\section*{When the binary is more than subregular: Kohler, Muggianu and Toop}

Three binary solutions are known, and the excess Gibbs energy of the ternary is to be built from them. The Kohler, Muggianu and Toop schemes do this in different ways, and their differences take a simple form if the asymmetry of the binary is linear in composition. This guide finds the step that uses that linearity, removes it, and follows the first correction into a model gate oxide.

\subsection*{1. The model and its conventions}

Take one homogeneous mixed oxide with components $\mathrm{SiO_2}$ (1), $\mathrm{HfO_2}$ (2) and $\mathrm{ZrO_2}$ (3). Mole fractions count formula units, so $x_1+x_2+x_3=1$, and $G$ is the excess Gibbs energy per mole of formula units. Component 1 is chosen as Toop's asymmetric component.

In the 1--2 binary, with mole fractions $X_1+X_2=1$, write
\begin{equation}
g_{12}=X_1X_2\,f(v),\qquad v=X_1-X_2 .
\end{equation}
The function $f$ is the interaction function of the binary. A regular binary has constant $f$. The assumption under study is
\begin{equation}
f(v)=L_0+Lv .
\end{equation}
The 1--3 and 2--3 binaries are taken as regular.

\subsection*{2. One formula for three schemes}

Each scheme picks a point $(X_1,X_2)$ on the 1--2 edge for every ternary composition, and gives $g_{12}$ at that point a weight:
\begin{align}
\text{Muggianu:}\quad & X_1=\tfrac12(1+x_1-x_2), & \text{weight } & \frac{4x_1x_2}{(1+x_1-x_2)(1+x_2-x_1)},\\
\text{Kohler:}\quad & X_1=\frac{x_1}{x_1+x_2}, & \text{weight } & (x_1+x_2)^2,\\
\text{Toop:}\quad & X_1=x_1, & \text{weight } & \frac{x_2}{1-x_1}.
\end{align}

\paragraph{Pause and predict.} The weights look unrelated. Multiply each one by its own $X_1X_2$. What do you get?

\medskip
The product is $x_1x_2$ in all three cases. The 1--2 contribution is therefore
\begin{equation}
G_{12}=x_1x_2\,f(v),
\end{equation}
and the schemes differ in the argument at which they read $f$. With $u=x_1-x_2$ and $s=x_1+x_2=1-x_3$,
\begin{equation}
v_{\mathrm M}=u,\qquad v_{\mathrm K}=\frac{u}{s},\qquad v_{\mathrm T}=2x_1-1=u-x_3 .
\end{equation}

If $f$ is constant, the argument does not matter and the schemes agree. The same holds for the two regular binaries: Toop treats the 1--3 pair like the 1--2 pair and the 2--3 pair by Kohler's rule, and each scheme returns $x_ix_j$ times the constant of the pair. These terms cancel in every difference below.

\subsection*{3. Where the assumption enters}

Subtract Muggianu from Toop:
\begin{equation}
G_{\mathrm T}-G_{\mathrm M}=x_1x_2\,[\,f(u-x_3)-f(u)\,].
\end{equation}
So far $f$ is arbitrary. Now insert $f=L_0+Lv$. The bracket becomes $-Lx_3$, and
\begin{equation}
G_{\mathrm T}-G_{\mathrm M}=-L\,x_1x_2x_3 .
\end{equation}
This is the step that needs linearity: a difference of two values of $f$ was replaced by one slope times the distance between the arguments. For Kohler the same step gives
\begin{equation}
G_{\mathrm K}-G_{\mathrm M}=L\,x_1x_2x_3\,\frac{x_1-x_2}{x_1+x_2}.
\end{equation}

\subsection*{4. Dropping it}

Let the interaction function bend:
\begin{equation}
f(v)=L_0+Lv+Mv^2 .
\end{equation}
Here $L$ is the slope of $f$ at the equimolar binary, $v=0$, and $2M$ is its second derivative.

\paragraph{Pause and predict.} For a parabola, the slope of a chord equals the tangent slope at one particular point between its ends. Which point is it, and what does it do to $-Lx_1x_2x_3$?

\medskip
It is the midpoint, here $v=u-x_3/2$. The constant $L$ is replaced by the slope there:
\begin{equation}
f'(u-x_3/2)=L+M(2x_1-2x_2-x_3)=L-M(1+x_2-3x_1),
\end{equation}
where the last form uses $x_3=1-x_1-x_2$. Hence
\begin{equation}
G_{\mathrm T}-G_{\mathrm M}=-x_1x_2x_3\,[\,L-M\,q\,],\qquad q=1+x_2-3x_1 .
\end{equation}
The first correction to the Toop--Muggianu difference is $+M\,q\,x_1x_2x_3$.

For Kohler the chord runs from $u$ to $u/s$. Its midpoint is $u(1+s)/(2s)$, and its length along $v$ is $ux_3/s$, counted with sign. Therefore
\begin{equation}
G_{\mathrm K}-G_{\mathrm M}=x_1x_2x_3\,\frac{u}{s}\left[L+M\,\frac{u(1+s)}{s}\right].
\end{equation}
The $M$ part contains $u^2$, so away from $x_1=x_2$ it has the sign of $M$ on both sides of that line.

\paragraph{Pause and predict.} Can the correction reverse the sign of the Toop--Muggianu difference?

\medskip
Bound $q$ first. On the composition triangle,
\begin{equation}
2-q=(1-x_2)+3x_1\ge 0,\qquad q+2=3(1-x_1)+x_2\ge 0,
\end{equation}
so $|q|\le 2$. If $2|M|<|L|$, the bracket $L-Mq$ keeps the sign of $L$ and no reversal occurs. The correction vanishes along the line $3x_1=1+x_2$, even though the binary is bent.

\subsection*{5. How large it is in the model gate oxide}

Assume $L=$ 12 kJ/mol and $M=$ 5 kJ/mol for the 1--2 pair. These are parameters of the model, and the sizes below belong to it. The constant $L_0$ cancels in the differences. Consider two compositions:
\begin{itemize}
\item A: $x_1=$ 0.2, $x_2=$ 0.5, $x_3=$ 0.3;
\item B: $x_1=$ 0.6, $x_2=$ 0.2, $x_3=$ 0.2.
\end{itemize}

\paragraph{Pause and predict.} Use the sign of $q$ to decide, for each composition, whether the correction weakens or strengthens the linear result for Toop minus Muggianu.

\medskip
At A, $q=$ 0.9; at B, $q=$ -0.6. With $L$ and $M$ both positive, the correction weakens the difference at A and strengthens it at B. All entries below are in J/mol.

\begin{center}
\begin{tabular}{lrrr}
\hline
Difference & $L$ part & $M$ part & Sum\\
\hline
Toop $-$ Muggianu, A & −360 & 135 & −225\\
Toop $-$ Muggianu, B & −288 & −72.0 & −360\\
Kohler $-$ Muggianu, A & −154 & 46.8 & −107\\
Kohler $-$ Muggianu, B & 144 & 54.0 & 198\\
\hline
\end{tabular}
\end{center}

For Toop minus Muggianu, the correction amounts to 37.5 \% of the linear part at A and 25.0 \% at B. Since $2M<L$ for the assumed values, the difference stays negative throughout the interior of the triangle.

\subsection*{6. The pure-3 corner}

Now let components 1 and 2 become dilute in component 3. Define the interaction coefficient $\varepsilon_{12}$ as the limit of $\partial\ln\gamma_1/\partial x_2$ at fixed $x_1$ when the composition approaches pure 3. With $x_1$ and $x_2$ independent,
\begin{equation}
RT\ln\gamma_1=G+(1-x_1)\frac{\partial G}{\partial x_1}-x_2\frac{\partial G}{\partial x_2}.
\end{equation}
Differentiation gives
\begin{equation}
RT\,\frac{\partial\ln\gamma_1}{\partial x_2}=(1-x_1)\frac{\partial^2G}{\partial x_1\partial x_2}-x_2\frac{\partial^2G}{\partial x_2^2}.
\end{equation}
For the functions used here the second derivatives stay bounded on a straight path into the corner, so the limit is that of the mixed derivative.

Let $e$ denote the 1--2 pair's share of $RT\varepsilon_{12}$. In Muggianu the argument of $f$ tends to $0$, and in Toop it tends to $-1$:
\begin{equation}
e_{\mathrm M}=L_0,\qquad e_{\mathrm T}=L_0-L+M .
\end{equation}

Kohler needs more care, because $r=u/s$ keeps a fixed value along a straight path into the corner. From $\partial r/\partial x_1=2x_2/s^2$ and $\partial r/\partial x_2=-2x_1/s^2$,
\begin{equation}
\frac{\partial}{\partial x_1}\bigl[x_1x_2f(r)\bigr]=x_2f+\frac{2x_1x_2^2}{s^2}f' .
\end{equation}
Differentiate with respect to $x_2$ and insert $x_1=s(1+r)/2$, $x_2=s(1-r)/2$. All powers of $s$ cancel:
\begin{equation}
e_{\mathrm K}=f+\tfrac12r(1-r^2)f'-\tfrac14(1-r^2)^2f'' .
\end{equation}
For the bent interaction function this becomes
\begin{equation}
e_{\mathrm K}=L_0+\tfrac12L\,r(3-r^2)+\tfrac12M(-1+6r^2-3r^4).
\end{equation}
With $M=0$ and $L\neq0$ the value depends on $r$, so Kohler's $\varepsilon_{12}$ depends on the path. The $M$ term also varies with $r$, so the path dependence remains if $L=0$ and $M\neq0$.

\paragraph{Pause and predict.} Approach the corner with $x_1=x_2$. Along this line Kohler and Muggianu give the same $G$, with or without $M$. Do they give the same $\varepsilon_{12}$?

\medskip
In the linear case they do: at $r=0$ both give $e=L_0$. With $M$ they do not:
\begin{equation}
e_{\mathrm K}(r=0)-e_{\mathrm M}=-\tfrac12M .
\end{equation}
The energies agree on the line, but their curvatures across it differ. Kohler's term $Mx_1x_2u^2/s^2$ keeps a finite curvature at the corner, since $x_1x_2/s^2$ stays at $1/4$. In Muggianu's term $Mx_1x_2u^2$ the prefactor $x_1x_2$ goes to zero.

$r$, which labels the straight path into the pure-3 corner, is varied from $-1$ to $1$ in the plot of $e-L_0$, with $L=$ 12 kJ/mol held fixed and $M$ either zero or 5 kJ/mol. Muggianu and Toop give horizontal lines, while Kohler's value changes with the path. At $r=0$ the linear Kohler curve meets Muggianu's line and the bent one passes below it; at $r=-1$ the bent curve ends on Toop's line.

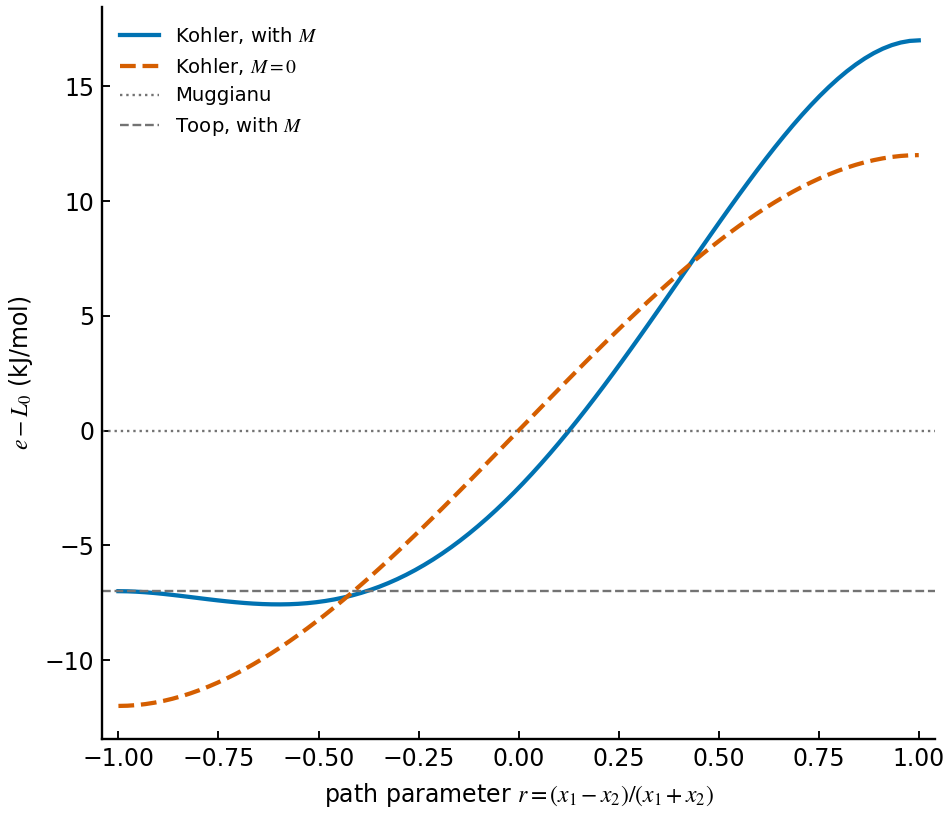

At 1300 K the model gives these differences in $\varepsilon_{12}$:
\begin{itemize}
\item Toop minus Muggianu: −1.11 from $L$ alone, and −0.648 with the correction;
\item Kohler minus Muggianu at $r=0$: zero from $L$ alone, and −0.231 with the correction.
\end{itemize}

Linearity of $f$ thus supports two separate statements. It makes the Toop--Muggianu difference a single constant times $x_1x_2x_3$, and it makes Kohler and Muggianu share one $\varepsilon_{12}$ on the equal-dilution path. A curvature $M$ turns the constant into $-(L-Mq)$ and separates the two coefficients by $M/(2RT)$ in magnitude.